Dear colleague,

The gain from charge latching is large when your two dots look alike to the sensor, because the unlatched signal then nearly cancels.

**The two signals**

Write the occupations as $(N_1,N_2)$. Let an electron in dot $i$ shift the sensor level by an energy $s_i>0$, and let the output be linear in $s_1N_1+s_2N_2$. Pauli blockade sends the singlet to $(0,2)$ and holds the triplet in $(1,1)$, so the interdot signal is $\Delta=|s_1-s_2|$.

For latching, make $(1,2)$ the lowest state, with dot 2 loading quickly from a reservoir and dot 1 unable to load during the measurement. The triplet becomes $(1,2)$ while the singlet stays in $(0,2)$. I assume complete conversion and no decay. The final states differ by one electron on dot 1, so the signal is $s_1$. For $s_1\ne s_2$ the gain is

$$G=\frac{s_1}{\Delta}=\frac{1}{|1-e^{-x}|},\qquad x=\ln\frac{s_1}{s_2}.$$

If the shifts fall as $1/r^n$ with the distances $r_1,r_2$ from the sensor, then $x=n\ln(r_2/r_1)$ and

$$G=\frac{1}{|1-(r_1/r_2)^n|}.$$

**Limits of the asymmetry**

The exponent and the distance ratio act through $x$ alone. Expanding the exponential for small $|x|$, and the geometric series for large $|x|$, gives

- $|x|\ll1$: $G\simeq 1/|x|+\tfrac12\operatorname{sgn}x+|x|/12$.
- $x\gg1$, dot 1 dominant: $G\simeq1+e^{-x}$.
- $x\ll-1$, dot 2 dominant: $G\simeq e^{-|x|}(1+e^{-|x|})$.

I place the crossovers at $x=\pm\ln2$, where $G=2$ and $G=1$ respectively. Latching therefore loses signal when $s_2>2s_1$, that is, when $r_2/r_1<2^{-1/n}$. Since $G(x)-G(-x)=1$ for $x>0$, giving the nearer dot the role of dot 1 adds one to the gain.

For nearly equal distances put $r_2=r_1(1+\delta)$. Then $1-(1+\delta)^{-n}=n\delta-n(n+1)\delta^2/2+\dots$, so at fixed $n$

$$G=\frac{1}{n|\delta|}+\frac{n+1}{2n}\operatorname{sgn}\delta+O(\delta).$$

At fixed $r_1$ the divergence comes from $\Delta\to0$; the latched signal does not change.

**Dimensions and screening**

Model the dots and sensor as points at a common depth $d$ below a grounded plane representing the gates, in a uniform medium of relative permittivity $\varepsilon$. With elementary charge $q$, the constant $K=q^2/(4\pi\varepsilon\varepsilon_0)$ is an energy times a length, so $s$ is $K/r$ times a function of $r/d$. Hence $G$ depends on $r_2/r_1$ and $r_1/d$, and $\varepsilon$ cancels. Halving every length doubles both signals and preserves the gain.

The electron and its image give

$$s(r)=K\left(\frac1r-\frac{1}{\sqrt{r^2+4d^2}}\right)=\frac Kr(1-c),\qquad c=\frac{r}{\sqrt{r^2+4d^2}}.$$

Using $r\,\partial c/\partial r=c(1-c^2)$, the local exponent is

$$n(r)=-\frac{\partial\ln s}{\partial\ln r}=1+c+c^2.$$

Its two regimes are

- $r\ll d$: $s\simeq(K/r)(1-r/2d)$ and $n\simeq1+r/2d$.
- $r\gg d$: $s\simeq(2Kd^2/r^3)(1-3d^2/r^2)$ and $n\simeq3-6d^2/r^2$.

The crossover $n=2$ requires $c=(\sqrt5-1)/2$, so it lies at $r=2d\sqrt c$, or $r/d$ = 1.57.

Because $x=\int_{r_1}^{r_2}n(r)\,\mathrm dr/r$ with $1<n(r)<3$, and $G$ falls with $|x|$ on either side of zero, the gain lies between its $n=3$ and $n=1$ values at every depth.

**Sensor range**

To give the sensor a finite range, assume an output proportional to $\tanh(E/w)$, where $E$ is the level shift from the steepest point and $w$ a width. Centre each pair of states on $E=0$. The gain becomes

$$G_w=\frac{\tanh(s_1/2w)}{\tanh(\Delta/2w)}.$$

For $0<\Delta<s_1$, using $\tanh y\simeq y-y^3/3$ at small $y$ and $1-2e^{-2y}$ at large $y$ gives

- $2w\gg s_1$: $G_w\simeq G\,[1-(s_1^2-\Delta^2)/12w^2]$.
- $\Delta\ll2w\ll s_1$: $G_w\simeq(2w/\Delta)\,[1+\Delta^2/12w^2-2e^{-s_1/w}]$.
- $2w\ll\Delta$: $G_w\simeq1+2e^{-\Delta/w}-2e^{-s_1/w}$.

The leading terms meet at $2w=s_1$ and $2w=\Delta$. A sensor saturated by both signals gains nothing at leading order.

**Numbers for your device**

Take $|\delta|\le$ 10%. For the model I assume $r_1$ = 100 nm, $d$ = 20 nm and $w$ = 0.2 meV. I use silicon's $\varepsilon$ = 11.7 (compiled room-temperature value, Ioffe Institute), assumed to hold throughout the medium at the operating temperature. The screening crossover is then at 31.4 nm, the local exponent is $n(r_1)$ = 2.79, and the latched signal is $s_1$ = 0.0880 meV.

| Model quantity | $\delta$ = −10% | $\delta$ = +10% |
|---|---|---|
| $G$, $n=1$ | 9 | 11 |
| $G$, $n=3$ | 2.69 | 4.02 |
| Two-term expansion in $\delta$, $n=3$ | 2.67 | 4 |
| $\Delta$ with the image charge (meV) | 0.0298 | 0.0207 |
| $G$ with the image charge | 2.95 | 4.26 |
| $G_w$ with the image charge | 2.91 | 4.20 |

Finally, assume a linear sensor with the same white output noise in both modes. The variance of an average over time $t$ falls as $1/t$, so latching shortens the time to a given signal-to-noise ratio by $G^2$. That factor is 8.71 and 18.1 at the negative and positive ends of your tolerance. Anywhere within the tolerance, and at any depth, the model with a linear sensor gives a signal gain of at least 2.69 and a time reduction by a factor of at least 7.24.

The mismatch $|\delta|$ is varied in the plot, which shows the linear-sensor gain $G$ with the image charge for both signs of $\delta$, at fixed $r_1$ = 100 nm and $d$ = 20 nm. Both curves grow as $1/|\delta|$ at small mismatch and lie between the most favourable power law ($n=1$, $\delta>0$) and the least favourable ($n=3$, $\delta<0$). They separate as the mismatch grows, and the gain drops below one only when dot 2 is the nearer dot, well outside your tolerance of 10%.

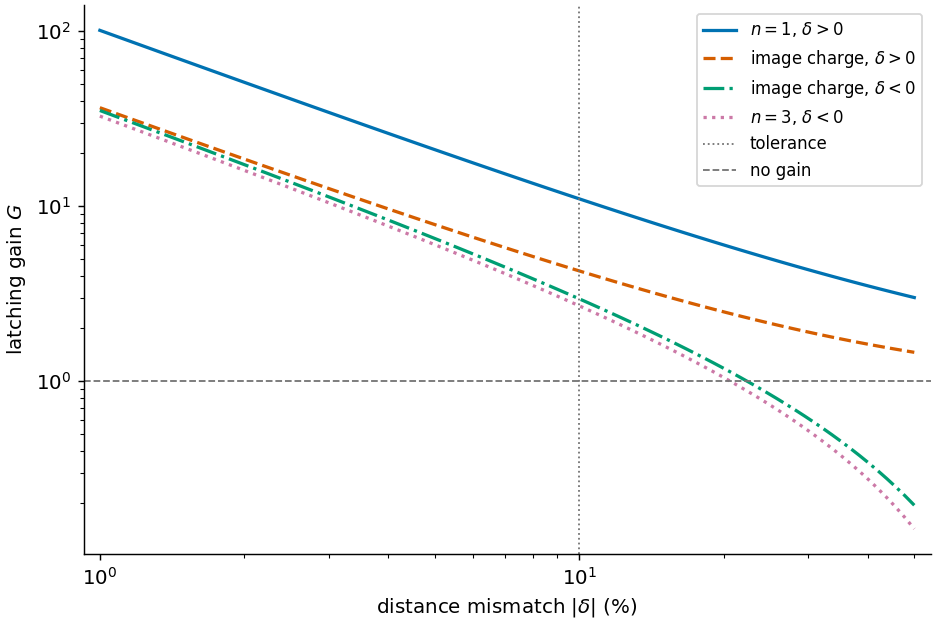

